# Temperature ripple of active and idle logic rows

## Set the problem

Rows of active logic of width $w$ repeat at pitch $p$ along $x$, with idle gaps $g=p-w$. The die fills $0<z<d$. Its face $z=0$ receives the flux $q_0$ in the active rows and none in the gaps, and its base $z=d$ is isothermal. The conductivity $k$ is uniform and independent of temperature, the state is steady, and nothing varies along the rows.

Let $\theta$ be the temperature above the base, and $\Delta T$ the centre-line surface temperature of an active row minus the surface mean over one pitch.

**Predict:** how does $\Delta T$ change if every length doubles at fixed $q_0$?

The equations $\nabla^2\theta=0$ and $-\partial_z\theta=q/k$ at $z=0$ contain flux and conductivity only as $q_0/k$, a temperature gradient. Hence

$$\Delta T=\frac{q_0p}{k}\,\Phi\!\left(\frac wp,\frac dp\right),$$

and $\Delta T$ doubles. It is linear in $q_0$ and in $1/k$.

## Find the function

With $x=0$ on a centre line, the flux is

$$q=\frac{q_0w}{p}+\sum_{n\ge1}\frac{2q_0}{n\pi}\sin\frac{n\pi w}{p}\cos\frac{2\pi nx}{p}.$$

A flux harmonic of unit amplitude and wavenumber $\kappa=2\pi n/p$ gives $\theta=\sinh[\kappa(d-z)]/(k\kappa\cosh\kappa d)$ times its cosine. At the surface its amplitude is $\tanh(\kappa d)/(k\kappa)$, so

$$\Delta T=\frac{q_0p}{\pi^2k}\sum_{n\ge1}\frac{\sin(n\pi w/p)}{n^2}\tanh\frac{2\pi nd}{p}.$$

For $d\gg p/(2\pi)$ each hyperbolic tangent tends to 1:

$$\boxed{\Delta T=\frac{q_0p}{\pi^2k}\,\mathrm{Cl}_2\!\left(\frac{\pi w}{p}\right)},\qquad \mathrm{Cl}_2(u)=\sum_{n\ge1}\frac{\sin nu}{n^2}.$$

## Vary the row width on a thick die

**Predict:** at fixed $q_0$ and $p$, which width gives the largest ripple?

For $0<u<2\pi$,

$$\mathrm{Cl}_2'(u)=\sum_{n\ge1}\frac{\cos nu}{n}=-\ln\!\left(2\sin\frac u2\right).$$

On $0<u<\pi$ this changes from positive to negative at $u=\pi/3$. The crossover is therefore $w=p/3$: widening a row raises the ripple below this width and lowers it above.

**Narrow rows, $w\ll p$.** Integrate $-\ln(2\sin(u/2))=-\ln u+u^2/24+\dots$ from $\mathrm{Cl}_2(0)=0$:

$$\Delta T=\frac{q_0w}{\pi k}\left[1+\ln\frac{p}{\pi w}+\frac1{72}\left(\frac{\pi w}{p}\right)^2+\dots\right].$$

**Narrow gaps, $g\ll p$.** Put $u=\pi-y$ with $y=\pi g/p$. Since $\mathrm{Cl}_2(\pi)=0$, integrating $\ln(2\cos(y/2))=\ln2-y^2/8-\dots$ gives

$$\Delta T=\frac{q_0g\ln2}{\pi k}\left[1-\frac{1}{24\ln2}\left(\frac{\pi g}{p}\right)^2+\dots\right].$$

## Vary the pitch

**Predict:** at fixed $w$ and $q_0$, does spreading the rows apart reduce the ripple?

It raises it. Write $\Delta T=(q_0w/\pi k)\,\mathrm{Cl}_2(u)/u$ with $u=\pi w/p$. The ratio $\mathrm{Cl}_2(u)/u$ is the average of the decreasing function $-\ln(2\sin(s/2))$ over $0<s<u$, so it grows as $u$ falls. For $p\gg w$, still with $d\gg p/(2\pi)$, each doubling of $p$ adds $q_0w\ln2/(\pi k)$ to leading order. The surface mean above the base, $q_0wd/(pk)$, falls meanwhile.

## Vary the die thickness

**Thick die.** From $\tanh a=1-2e^{-2a}+\dots$, the first harmonic gives the leading correction

$$\delta T=-\frac{2q_0p}{\pi^2k}\sin\frac{\pi w}{p}\,e^{-4\pi d/p}.$$

**Predict:** what replaces $p$ as the governing length when $d\ll w$ and $d\ll g$?

Expand $\theta=(2/d)\sum_{m\ge0}\theta_m(x)\cos\lambda_mz$ with $\lambda_m=(m+\tfrac12)\pi/d$. Projection gives $\theta_m''-\lambda_m^2\theta_m=-q/k$. Continuity of $\theta_m$ and $\theta_m'$ at the row edges then yields

$$\theta_m(0)=\frac{q_0}{k\lambda_m^2}\left[1-\frac{\sinh(\lambda_mg/2)}{\sinh(\lambda_mp/2)}\right].$$

Use $\sum\lambda_m^{-2}=d^2/2$, subtract the surface mean, and keep the slowest exponential:

$$\Delta T=\frac{q_0d}{k}\left[1-\frac wp-\frac8{\pi^2}e^{-\pi w/(4d)}+\dots\right].$$

The thickness $d$ now sets the scale. The leading thin and thick laws intersect at

$$d_*=\frac{p\,\mathrm{Cl}_2(\pi w/p)}{\pi^2(1-w/p)}.$$

## Put in silicon

Take $q_0=$ 200 W/cm², $p=$ 0.4 mm, $w=$ 0.1 mm and $d=$ 0.7 mm. The compiled conductivity of silicon is 130 W/(m K) (Ioffe Institute, temperature not stated).

**Predict:** is this die thick or thin?

The crossover is $d_*=$ 0.0531 mm, so the die lies on the thick side. Its finite thickness lowers the ripple by 2.5 × 10⁻¹⁰ K.

| Case | $\Delta T$ (K) |
|---|---|
| Stated rows, Clausen formula | 0.612 |
| Same rows, logarithmic law without the quadratic correction | 0.608 |
| $w=p/3$, same pitch | 0.633 |
| Gap of 0.04 mm, same pitch, corrected narrow-gap law | 0.135 |
| Stated rows, die thinned to 0.02 mm, corrected thin law | 0.226 |

At 0.02 mm, below $d_*$, the ripple is limited by the short vertical path to the isothermal base.

How does the ripple pass from the thin law to the thick law as the die thickness grows? The plot compares the full harmonic sum with the two leading laws for silicon, at fixed $q_0=$ 200 W/cm², $p=$ 0.4 mm, $w=$ 0.1 mm and $k=$ 130 W/(m K). The sum follows the thin law at small $d$, runs below both laws where they cross at $d_*$, and then levels off towards the thick law.

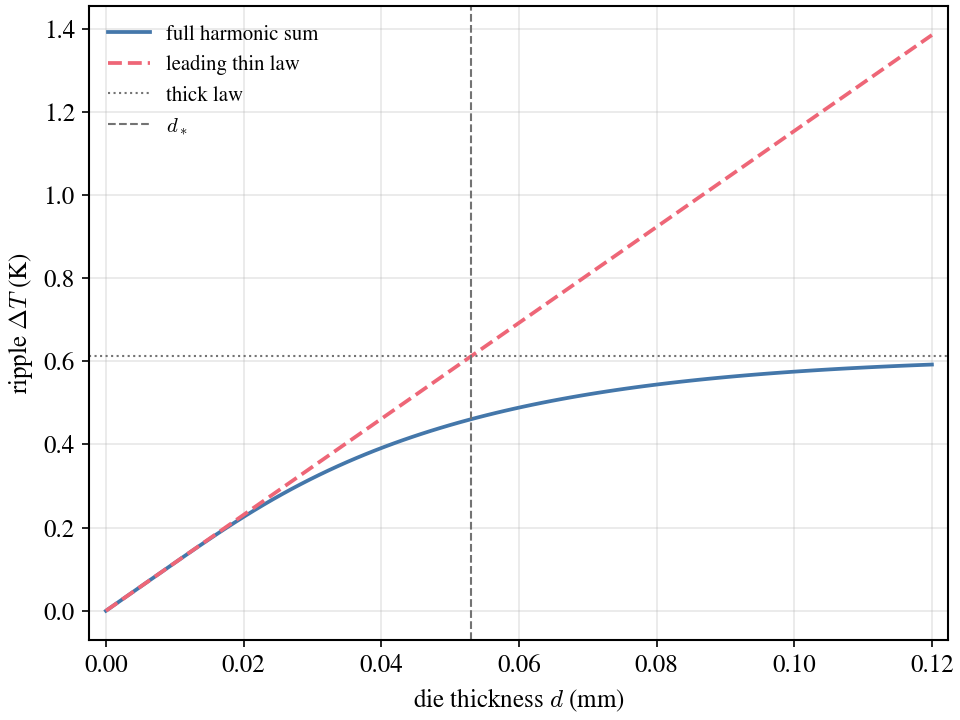

